# Prediction: a less sticky gas in the narrow hole

Gas molecules enter a round hole 500 nm deep, closed at the bottom, and fly from wall to wall. At each hit they stick with an assumed probability $s=0.01$. Compare where the two curves start and where they end.

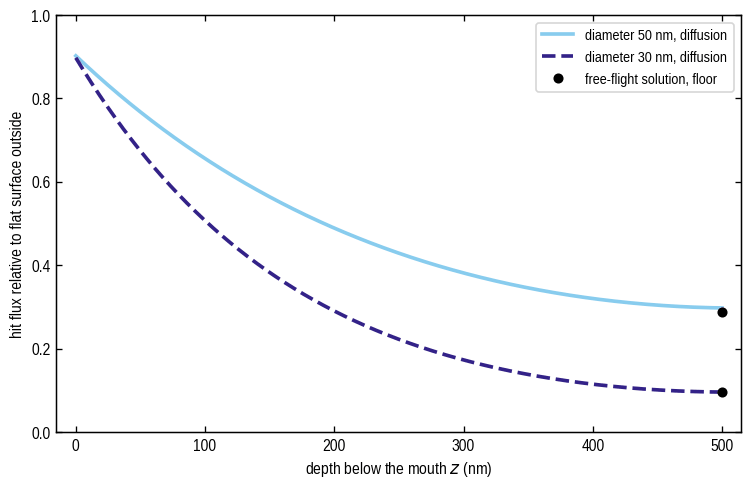

The starts nearly coincide, but at the floor the dashed curve is about three times lower. Narrowing the hole shortens each flight, so a molecule gets less deep before it sticks. In this diffusion model the decay length is $L=d/\sqrt{3s}$, with $d$ the diameter.

**The change:** keep the 30 nm hole, but lower its $s$ until $L$ matches that of the 50 nm hole. This requires

$$s=0.01\times(30/50)^2=0.0036.$$

**Prediction:** the dashed curve rises to the light blue one and slightly overshoots it, starting near 0.94 and ending near 0.31.

Why not an exact match? Both drawn curves start below 1 because molecules that stick inside don't come back up to the mouth. Equal $L$ fixes the decay along the wall, but a lower $s$ also means a smaller loss at the mouth and on the floor.

The overshoot at the floor, about 0.02, is a prediction for the diffusion curves only: the light blue curve already misses its black free-flight point by 0.01.